Variational induction energy, the 2n+1 rule and the convergence of iterative solvers

1. Premises and notation

SI units are used. The symbol 1 also denotes a unit matrix, and arithmetic is taken to be free of rounding.

(P1) There are N ≥ 2 sites at fixed, distinct positions R_i. Site i carries an induced point dipole μ_i.

(P2) The response is linear and isotropic: creating μ_i costs the energy |μ_i|²/(2α_i), with α_i > 0.

(P3) Permanent charges and external sources produce a field E0_i at site i. It does not depend on the dipoles and is not zero at every site.

(P4) Dipole j produces the undamped field T_ij μ_j at site i, where

T_ij = (3 w_ij w_ijᵀ − 1)/(4πε0 R_ij³) for i ≠ j,   T_ii = 0.   (1)

Here R_ij = |R_i − R_j| and w_ij = (R_i − R_j)/R_ij.

Collect the dipoles and the fields into vectors μ and E0 with 3N components. Let α be the diagonal matrix of the polarisabilities and T the matrix of the blocks T_ij. Each block is symmetric and T_ij = T_ji, so T is symmetric.

2. The energy functional and its minimum

The energy has three parts: the cost of creating the dipoles, their energy −μ·E0 in the permanent field, and the pair energies −μ_i·T_ij μ_j. The product μ·Tμ counts each pair twice, so

U[μ] = ½ μ·(α⁻¹ − T)μ − μ·E0.   (2)

Since T is symmetric, the gradient is (α⁻¹ − T)μ − E0. It vanishes when

μ = α(E0 + Tμ).   (3)

Stationarity of U is therefore self-consistency: each dipole is its polarisability times the total field at its site.

To classify the stationary point, scale with the positive square root of α:

x = α^(−1/2) μ,   b = α^(1/2) E0,   S = α^(1/2) T α^(1/2),   B = 1 − S.

The same energy then reads

U[x] = ½ x·Bx − b·x.   (4)

S is dimensionless and symmetric. By the spectral theorem it has real eigenvalues s_j and orthonormal eigenvectors u_j. The matrix αT = α^(1/2) S α^(−1/2) is similar to S and has the same eigenvalues. The diagonal of S vanishes, so tr S = 0, while S ≠ 0. Hence s_min < 0 < s_max, and the spectral radius is

ρ = max(s_max, −s_min).

With β_j = u_j·b, the energy separates into independent modes:

U = Σ_j [½ (1 − s_j)(u_j·x)² − β_j (u_j·x)].   (5)

If some s_j > 1, U falls without bound along u_j; this is the polarisation catastrophe. If some s_j = 1, U is linear or constant along u_j and has no unique minimum. If every s_j < 1, each term is an upward parabola. A unique minimum thus exists if and only if the following condition holds. It is a premise from here on.

(P5) Stability: s_max < 1. Equivalently, B is positive definite, and so is α⁻¹ − T = α^(−1/2) B α^(−1/2).

The minimum lies at x* = B⁻¹b. Inserting Bx* = b in (4) gives U* = ½ x*·b − b·x*. Since b·x = E0·μ,

U* = −½ μ*·E0 = −½ x*·Bx* = −½ Σ_j β_j²/(1 − s_j) < 0.   (6)

Now take a trial vector x = x* + δ. Expanding (4) gives U[x] = U* + δ·(Bx* − b) + ½ δ·Bδ. The linear term vanishes, so

U[x] − U* = ½ δ·Bδ ≥ 0.   (7)

The functional is an upper bound to U*, and its error is of second order in the error of the dipoles. Compare the direct estimate W[x] = −½ b·x = −½ μ·E0, which equals U at the minimum. Its error

W[x] − U* = −½ b·δ   (8)

is of first order and can have either sign.

3. The 2n+1 rule

Replace T by λT, so that the power of λ counts the dipole–dipole interactions. For |λ|ρ < 1 the geometric series for (1 − λS)⁻¹ converges, and

x*(λ) = Σ_(k≥0) λ^k S^k b,   U*(λ) = −½ Σ_(k≥0) λ^k m_k.   (9)

The coefficients are

m_k = b·S^k b = E0·(αT)^k αE0,

where the second form follows from α^(1/2) S^k α^(1/2) = (αT)^k α.

Truncate the dipoles after order n:

x_n = Σ_(k=0..n) λ^k S^k b,   that is,   μ_n = Σ_(k=0..n) (λαT)^k αE0.   (10)

Multiplication by 1 − λS makes the sum telescope:

(1 − λS)x_n = b − λ^(n+1) S^(n+1) b.

Insert this in (4):

U[x_n] = ½ x_n·(b − λ^(n+1) S^(n+1) b) − b·x_n
= −½ b·x_n − ½ λ^(n+1) x_n·S^(n+1) b.

Because S is symmetric, (S^k b)·(S^l b) = m_(k+l). The first term therefore supplies the orders 0 to n of the series (9). The second equals −½ Σ_(k=0..n) λ^(n+1+k) m_(n+1+k) and supplies the orders n+1 to 2n+1. Together,

U[μ_n] = −½ Σ_(k=0..2n+1) λ^k m_k.   (11)

This is the 2n+1 rule: dipoles correct through order n give, in the functional, the energy through order 2n+1. Equation (11) is an identity between finite sums and holds whether or not the series converges.

The direct estimate W_n = W[x_n] is the first of the two terms and stops at order n. Hence

U[μ_n] = W_(2n+1).   (12)

The rule does not extend to the next order. The coefficient m_(2n+2) = |S^(n+1) b|² is absent from (11), and it is positive unless Sb = 0.

From here on λ = 1.

4. Jacobi iteration

The Jacobi method iterates (3): μ_(n+1) = α(E0 + Tμ_n), starting from μ_0 = αE0. In scaled form,

x_(n+1) = b + S x_n,   x_0 = b.   (13)

By induction the iterates are the truncated sums (10). Subtracting x* = b + Sx* from (13) shows that each step multiplies the error by S. The initial error is b − x* = −Sx*, so

x_n − x* = −S^(n+1) x* = −Σ_j s_j^(n+1) [β_j/(1 − s_j)] u_j.   (14)

Equation (7) turns this into the energy error

U[x_n] − U* = ½ Σ_j β_j² s_j^(2n+2)/(1 − s_j) ≤ ρ^(2n+2) |U*|.   (15)

The inequality uses |s_j| ≤ ρ and the last form of (6).

For a given field, (14) tends to zero if and only if β_j = 0 for every mode with |s_j| ≥ 1. The iteration therefore converges for every E0 if and only if

ρ < 1.   (16)

Stability restricts the upper end of the spectrum, whereas (16) restricts both ends. If s_min < −1 and s_max < 1, the minimum exists, but the error in the lowest mode, if that mode is driven, alternates in sign and grows.

Such spectra occur. Take three equal sites on an equilateral triangle of side a, and define

α′ = α/(4πε0),   g = α′/a³,

where α′ is the polarisability volume. By (1), the element of S between unit vectors v and v′ on neighbouring sites is g[3(v·w)(v′·w) − v·v′], with w along their bond. The nine eigenvalues follow.

• Dipoles normal to the plane couple with −g. The in-phase pattern has eigenvalue −2g, and the other two patterns have g.

• Radial dipoles couple with g(−9/4 + 1/2) = −7g/4. Each site has two neighbours, so the eigenvalue is −7g/2.

• Tangential dipoles circulating in one sense couple with g(3/4 + 1/2) = 5g/4, which gives 5g/2.

• The other four in-plane modes form two degenerate pairs, by the threefold symmetry. The conditions tr S = 0 and tr S² = 36g² fix their eigenvalues as (1 ± 3√5)g/4.

Thus s_max = 5g/2 and ρ = 7g/2. For 2/7 < g < 2/5 the triangle is stable, yet the Jacobi iteration diverges in the radial field of a central charge.

5. Conjugate gradients

Call the iterates y_k and the residuals r_k = b − By_k. Start from y_0 = 0 and r_0 = p_0 = b. While r_k ≠ 0, set

h_k = (r_k·r_k)/(p_k·Bp_k),
y_(k+1) = y_k + h_k p_k,
r_(k+1) = r_k − h_k Bp_k,
c_k = (r_(k+1)·r_(k+1))/(r_k·r_k),
p_(k+1) = r_(k+1) + c_k p_k.   (17)

Each step needs one product with S. Define the Krylov spaces K_k = span{b, Sb, …, S^(k−1) b}, with K_0 = {0}. B maps K_k into K_(k+1). The recursion therefore keeps y_k in K_k, and r_k and p_k in K_(k+1).

Claim: for every v in K_k,

v·r_k = 0   and   v·Bp_k = 0.   (18)

The claim is trivial for k = 0. Suppose that it holds for k and that r_k ≠ 0.

(a) The difference p_k − r_k lies in K_k, so r_k·p_k = r_k·r_k > 0. Hence p_k is not in K_k, and K_(k+1) is spanned by K_k and p_k. By (P5), p_k·Bp_k > 0, so h_k is finite and positive.

(b) For v in K_k, v·r_(k+1) = v·r_k − h_k v·Bp_k = 0. Also p_k·r_(k+1) = r_k·r_k − h_k p_k·Bp_k = 0 by the choice of h_k. So r_(k+1) is orthogonal to K_(k+1).

(c) For v in K_k, v·Bp_(k+1) = (Bv)·r_(k+1) + c_k v·Bp_k = 0, because Bv lies in K_(k+1). For p_k itself, use Bp_k = (r_k − r_(k+1))/h_k and step (b):

p_k·Bp_(k+1) = (−r_(k+1)·r_(k+1) + c_k r_k·r_k)/h_k = 0.

This completes the induction. It used the positive definiteness of B and no condition on ρ.

Three consequences follow.

Termination. Nonzero residuals are mutually orthogonal, and the space has dimension 3N. So r_k = 0, and y_k = x*, after at most 3N steps. This includes the stable triangle on which the Jacobi iteration diverges.

Optimality. For v in K_k, (18) gives U[y_k + v] = U[y_k] + ½ v·Bv. So y_k minimises U over K_k. The Jacobi iterate x_n lies in K_(n+1), and therefore

U* ≤ U[y_(n+1)] ≤ U[x_n].   (19)

Both trial energies in (19) are obtained with n+1 products with S.

Rate. Any y in K_k has the form Q(B)b, with Q a polynomial of degree below k. Since b = Bx*, its error is y − x* = −P(B)x*, where P(t) = 1 − tQ(t). Every polynomial P of degree at most k with P(0) = 1 arises in this way. Optimality, (7) and (6) then give, for each such P,

U[y_k] − U* ≤ |U*| max_j P(1 − s_j)².   (20)

The eigenvalues of B lie between l = 1 − s_max > 0 and L = 1 − s_min. Put

κ = L/l,   q = (√κ − 1)/(√κ + 1),

so that 0 < q < 1. With C_k the Chebyshev polynomial of the first kind, choose

P(t) = C_k((L + l − 2t)/(L − l)) / C_k((κ + 1)/(κ − 1)).

For l ≤ t ≤ L the argument in the numerator lies in [−1, 1], where |C_k| ≤ 1. In the denominator, (κ + 1)/(κ − 1) = (q + 1/q)/2. The identity C_k(cosh θ) = cosh kθ makes the denominator (q^k + q^(−k))/2, which exceeds q^(−k)/2. Hence

U[y_k] − U* ≤ 4 q^(2k) |U*|.   (21)

6. Illustration: a linear chain of iodide-like sites

Place N equal sites on the z axis at z_i = ia, with i = 1, …, N. Define the N × N matrix D by D_ij = 1/|i − j|³ for i ≠ j and D_ii = 0. By (1), S splits into an axial block 2gD and two transverse blocks −gD, again with g = α′/a³.

Let d_min and d_max be the extreme eigenvalues of D. No entry of D is negative. Replacing the components of a unit vector v by their moduli therefore gives a quadratic form at least as large as |v·Dv|. So no eigenvalue of D exceeds d_max in modulus, and

ρ = s_max = 2g d_max,   s_min = min(2g d_min, −g d_max).   (22)

For the straight chain, unlike the triangle, stability and the Jacobi condition (16) coincide. Each row sum of D is below 2ζ(3), with ζ the Riemann zeta function. Gershgorin's theorem then gives ρ < 4ζ(3)g for any N.

Take N = 20 model sites, each with charge −e, an assumed polarisability volume α′ = 10.0 Å³ and an assumed spacing a = 4.0 Å. Put a non-polarisable charge +e at z = 0. All the numbers below belong to this model. By Coulomb's law the permanent field is axial:

E0_i = e f_i/(4πε0 a²),   f_i = 1/i² − Σ_(j≠i) sgn(i − j)/(i − j)².

Thus b is proportional to f, and the energies are those of (4) with f in place of b, in units of α′e²/(4πε0 a⁴) = 0.562 eV.

Here g = 0.156. Diagonalising D gives d_max = 2.34 and d_min = −1.79, so

ρ = s_max = 0.731,   s_min = −0.559,   κ = 5.79,   q = 0.413.

The bound 4ζ(3)g is 0.751. The chain is stable, and it would lose stability at the spacing (2α′d_max)^(1/3) = 3.60 Å.

Solving Bx* = b gives U* = −5.126 eV. Uncoupled dipoles give W_0 = −3.058 eV. The errors of the three estimates, in meV, are:

n | W_n − U* | U[μ_n] − U* | U[y_(n+1)] − U*
0 | 2070 | 1290 | 1020
1 | 1290 | 478 | 183
2 | 740 | 197 | 30.2
3 | 478 | 85.5 | 4.55
4 | 299 | 38.2 | 0.603
5 | 197 | 17.3 | 0.0692

The errors of U[μ_n] at n = 0, 1, 2 equal those of W_n at n = 1, 3, 5, as (12) requires. In each row the conjugate-gradient error is positive and smaller than that of U[μ_n], in agreement with (19).

For a relative energy error of at most 1 × 10⁻⁸, the bound (15) shows that 30 products with S suffice for the Jacobi iteration evaluated in the functional. The bound (21) shows that 12 suffice for conjugate gradients.

The energy error of each of the three estimates is plotted against n on a logarithmic scale for the chain with N = 20 and g = 0.156, together with the bound (15) and the bound (21) at k = n + 1. The bounds are straight lines that fall by the factors ρ² = 0.534 and q² = 0.171 per step, and the errors of U[μ_n] and U[y_(n+1)] stay below their respective lines. The direct estimate W_n converges most slowly, with about half the slope that the same dipoles give in the functional.

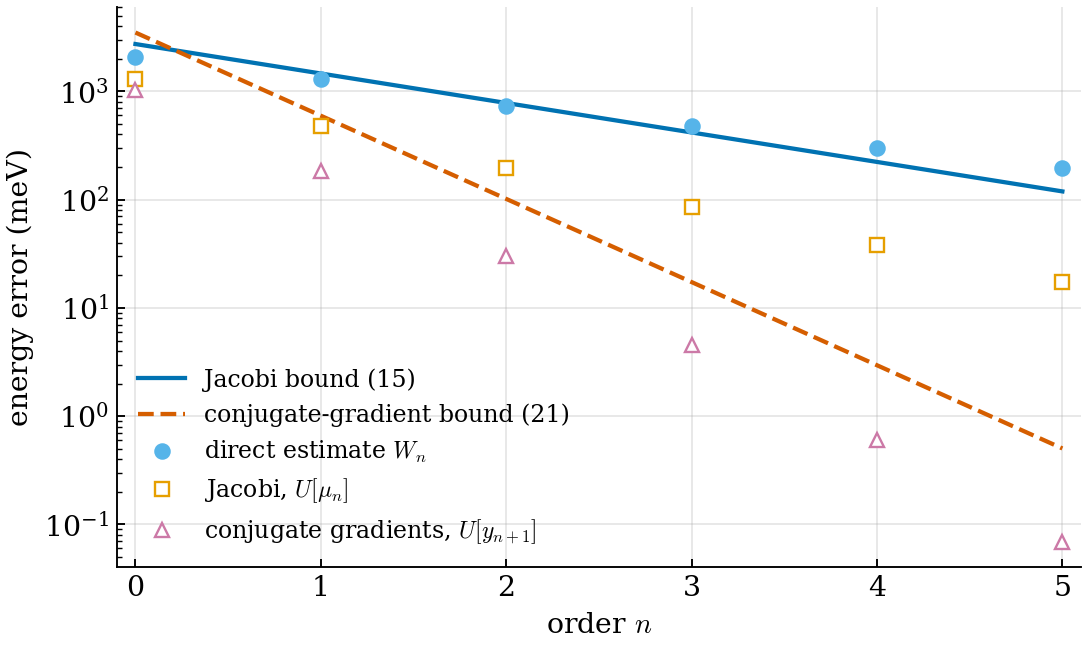

